\section*{Appendix: Shift and width of a buried-layer depression, and a wrong use of the straight-wall formula}

The first calculation below concludes that an alignment mark is erased by an epitaxial layer. That conclusion is wrong: it uses the straight-wall formula after the fans of orientations that open at the rims of the mark have passed the half-depth points of its walls.

\subsection*{Model and conventions}

A long depression in a Si(001) wafer serves as an alignment mark under a layer grown from SiHCl$_3$ to a final thickness of 10~$\mu$m. The coordinate $x$ runs across the mark from its initial centre, $h(x,t)$ is the height above the initial top surface, and $p=\partial h/\partial x$ is the slope. The vertical growth rate is taken to be a function $V(p)$ of the local slope. With the thickness $H=V(0)t$ grown on the flat surface as the time variable,
\begin{equation}
\frac{\partial h}{\partial H}=v(p),\qquad v(p)=\frac{V(p)}{V(0)} .
\label{eq:growth}
\end{equation}
At corners, the solution is defined by adding a smoothing term $\varepsilon\,\partial^2h/\partial x^2$ to the right-hand side and letting $\varepsilon\to0^+$ (the viscosity solution). The rate law is
\begin{equation}
v(p)=1+ap+bp^2 ,
\label{eq:law}
\end{equation}
with assumed coefficients $a=0.1$ and $b=2$. The linear term represents a miscut that makes the two walls inequivalent.

The mark has an assumed rim-to-rim width $W=12\,\mu$m and an assumed depth $d=0.2\,\mu$m. Its left wall has slope $-s$ and its right wall slope $+s$, with $s=0.4$ assumed. All numerical results belong to this model. Depth $z=H-h$ is measured down from the surrounding flat surface. The width $w$ and centre $x_c$ are defined by the two points at which $z=d/2$. Initially $x_c=0$ and $w=w_0=W-d/s=11.5\,\mu$m.

\subsection*{The wrong attempt}

A straight wall rises without changing slope, so the right and left walls are
\begin{equation}
h_\pm=\pm s\left(x\mp\frac{W}{2}\right)+V(\pm s)\,t .
\label{eq:walls}
\end{equation}
Setting $h_\pm=V(0)t-d/2$ locates the half-depth points,
\begin{equation}
x_\pm=\pm\left[\frac{w_0}{2}-\frac{V(\pm s)-V(0)}{s}\,t\right].
\end{equation}
Their difference and their mean give the straight-wall formula,
\begin{equation}
\frac{w-w_0}{H}=-\frac{V(s)+V(-s)-2V(0)}{sV(0)},\qquad
\frac{x_c}{H}=-\frac{V(s)-V(-s)}{2sV(0)} .
\label{eq:straight}
\end{equation}
For the law \eqref{eq:law} these ratios are $-2bs$ and $-a$. The attempt now inserts the final thickness and finds $x_c=-1\,\mu$m and
\begin{equation}
w_{\mathrm{wrong}}=W-\frac{d}{s}-2bsH=-4.50\,\mu\mathrm{m}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
It reads the negative value as erasure: the walls slide towards each other, the rims meet at $H=W/(2bs)=7.50\,\mu$m, and the surface is flat from then on.

\subsection*{The symptom}

A distance between two points cannot be negative, so Eq.~\eqref{eq:wrong} has been carried past the meeting of its own walls. Replacing the result by zero leaves a second contradiction.

Take another mark with the same rims and depth but a gentler assumed slope $s'=0.05$. Its initial surface lies nowhere below that of the steep mark. The smoothed growth equation is parabolic, and its comparison principle preserves this order, also in the limit $\varepsilon\to0^+$. The steep mark must therefore remain at least as wide as the gentle one. Yet Eq.~\eqref{eq:straight} leaves the gentle mark a width of 6~$\mu$m while erasing the steep one. The two predicted surfaces have crossed, which the growth equation forbids.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:wrong}, which supposes that the half-depth points still lie on the straight walls \eqref{eq:walls} at the final thickness. To test this, differentiate Eq.~\eqref{eq:growth} with respect to $x$, obtaining $\partial p/\partial H-v'(p)\,\partial p/\partial x=0$. The slope is thus constant along characteristics that obey
\begin{equation}
\frac{dx}{dH}=-v'(p),\qquad \frac{dh}{dH}=v(p)-p\,v'(p).
\label{eq:char}
\end{equation}
Continuity of $h$ requires a sharp corner, with slope $p_l$ on its left and $p_r$ on its right, to move according to
\begin{equation}
\frac{dx}{dH}=-\frac{v(p_r)-v(p_l)}{p_r-p_l}.
\label{eq:corner}
\end{equation}
For strictly convex $v$, the Lax entropy condition states that the corner persists in the viscosity solution if and only if characteristics run into it: $-v'(p_l)>-v'(p_r)$, that is, $p_l<p_r$.

The law \eqref{eq:law} is strictly convex because $b>0$. The feet of the walls, where the slope changes from $-s$ to $0$ and from $0$ to $s$, satisfy the condition and stay sharp. The rims, where it changes from $0$ to $-s$ and from $s$ to $0$, violate it. Each rim opens into a fan as soon as growth begins.

\subsection*{The mended derivation}

A fan consists of the characteristics that leave a rim with all slopes between $0$ and $\pm s$. Integration of Eq.~\eqref{eq:char} from $x=\pm W/2$, $h=0$ gives
\begin{equation}
x=\pm\frac{W}{2}-Hv'(p),\qquad z=H\left[p\,v'(p)-v(p)+1\right].
\label{eq:fan}
\end{equation}
For the quadratic law, $z=bp^2H$. Eliminating $p$ and writing $\xi=x+aH$ yields
\begin{equation}
z=\frac{\left(W/2-|\xi|\right)^2}{4bH},\qquad 0\le \frac{W}{2}-|\xi|\le 2bsH ,
\label{eq:parabola}
\end{equation}
cut off where it reaches the floor $z=d$ or the opposite fan. This parabola joins the straight wall tangentially at the depth $bs^2H$. The junction passes the half-depth point at
\begin{equation}
H_*=\frac{d}{2bs^2}
\end{equation}
and reaches the foot at $2H_*$, when the last straight part of the wall disappears. From then on the floor lies between two parabolas and has the width
\begin{equation}
w_f=W-4\sqrt{bdH}.
\end{equation}
Its corners obey Eq.~\eqref{eq:corner} with the local wall slopes $\pm\sqrt{d/(bH)}$.

This sequence requires that the floor outlast the straight walls, or $W>4d/s$, which the model satisfies. The floor then closes at $H_c=W^2/(16bd)$. Beyond $H_c$ the fans meet in a sharp valley of depth $W^2/(16bH)$, which falls to $d/2$ at $2H_c$ and remains positive at every finite thickness.

Setting $z=d/2$ on the appropriate part of the profile gives the mended width,
\begin{equation}
w=\begin{cases}
W-d/s-2bsH, & 0\le H\le H_*,\\[2pt]
W-2\sqrt{2bdH}, & H_*\le H\le 2H_c .
\end{cases}
\label{eq:mended}
\end{equation}
The branches agree in value and in first derivative at $H_*$. The profile is even in $\xi$, so $x_c=-aH$ throughout.

The second branch is the maximum of $W-d/s'-2bs'H$ over $s'$, attained at $s'=\sqrt{d/(2bH)}$. No gentler mark can therefore be wider than the steep one, and the contradiction is removed. For the gentle mark used above, $H_*=20\,\mu$m exceeds the final thickness, so its straight-wall width was valid.

The mended width of the steep mark bends away from the straight-wall line at $H_*$ and stays above the width of the gentle mark, whereas the line crosses that width at $H=2.50\,\mu$m and goes on to negative values. The plot shows the half-depth width $w$ against the layer thickness for the slopes $s=0.4$ and $s'=0.05$, with $W=12\,\mu$m, $d=0.2\,\mu$m and $b=2$ held fixed.

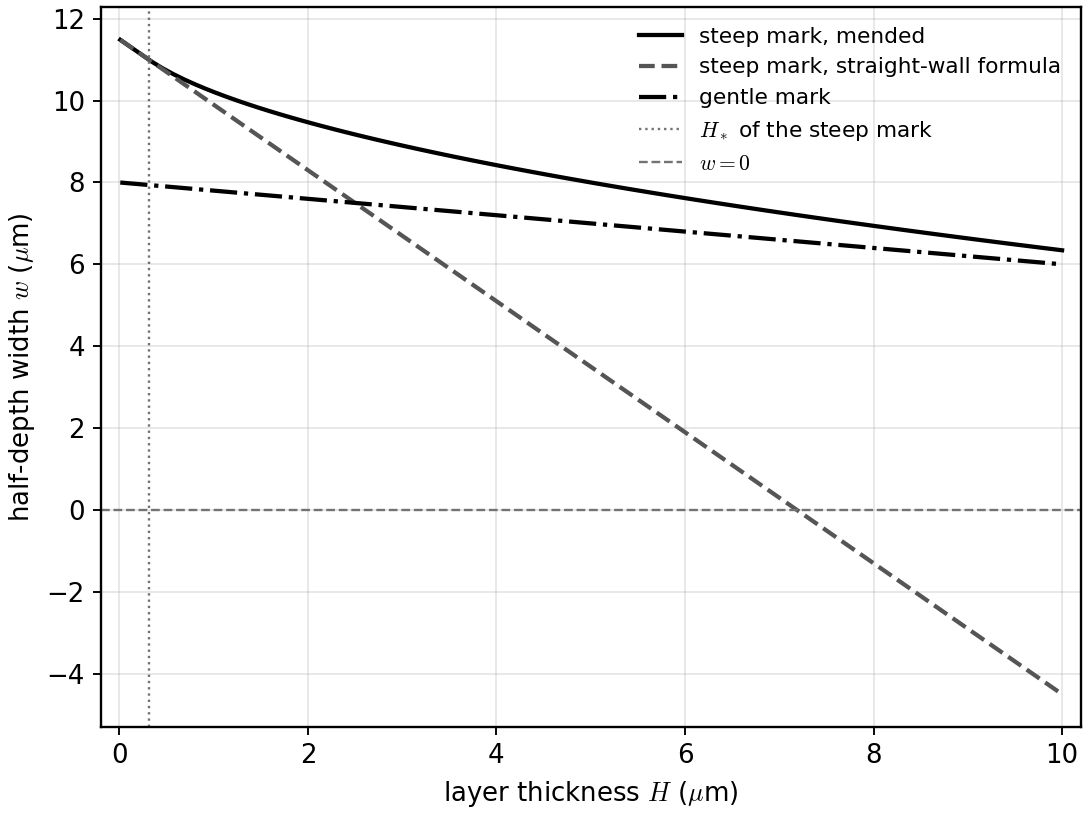

\subsection*{Size of the error}

For the steep mark, $H_*=0.312\,\mu$m, and the layer is 32 times thicker than the range of Eq.~\eqref{eq:straight} allows. The final thickness lies between $2H_*$ and $H_c$, so the mark keeps a flat floor and its full depth.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity ($\mu$m) & Wrong attempt & Mended \\
\hline
Half-depth width $w$ & $-4.50$ & $6.34$ \\
Width change $w-w_0$ & $-16$ & $-5.16$ \\
Floor width & $0$ & $4$ \\
Depth of the mark & $0$ & $0.2$ \\
Thickness at which the floor closes & $6.88$ & $22.5$ \\
Centre shift $x_c$ & $-1$ & $-1$ \\
\hline
\end{tabular}
\end{center}

Subtracting Eq.~\eqref{eq:wrong} from the second branch of Eq.~\eqref{eq:mended} gives a perfect square,
\begin{equation}
w-w_{\mathrm{wrong}}=\left(\sqrt{2bsH}-\sqrt{d/s}\right)^2=10.8\,\mu\mathrm{m}.
\end{equation}
The attempt thus overstates the narrowing throughout $H_*<H\le2H_c$, here by a factor of 3.10.

The shift comes out right because the odd part of the law \eqref{eq:law} is linear and translates the whole profile. Add to $v$ a term $cp^3$ with an assumed $c=0.5$, which keeps $v$ strictly convex for $|p|\le s$. Equation~\eqref{eq:straight} then predicts $x_c=-(a+cs^2)H=-1.80\,\mu$m, which is wrong. By Eq.~\eqref{eq:fan}, the half-depth slopes solve $bp^2+2cp^3=d/(2H)$. They are $p_+=0.0695$ and $p_-=-0.0720$, and the shift is
\begin{equation}
x_c=-\frac{H}{2}\left[v'(p_+)+v'(p_-)\right]=-1.03\,\mu\mathrm{m}.
\end{equation}

For a strictly convex rate law, Eq.~\eqref{eq:straight} therefore holds as long as the half-depth points have not met, $w>0$, and neither fan has passed them: $H[p\,v'(p)-v(p)+1]\le d/2$ at both $p=s$ and $p=-s$.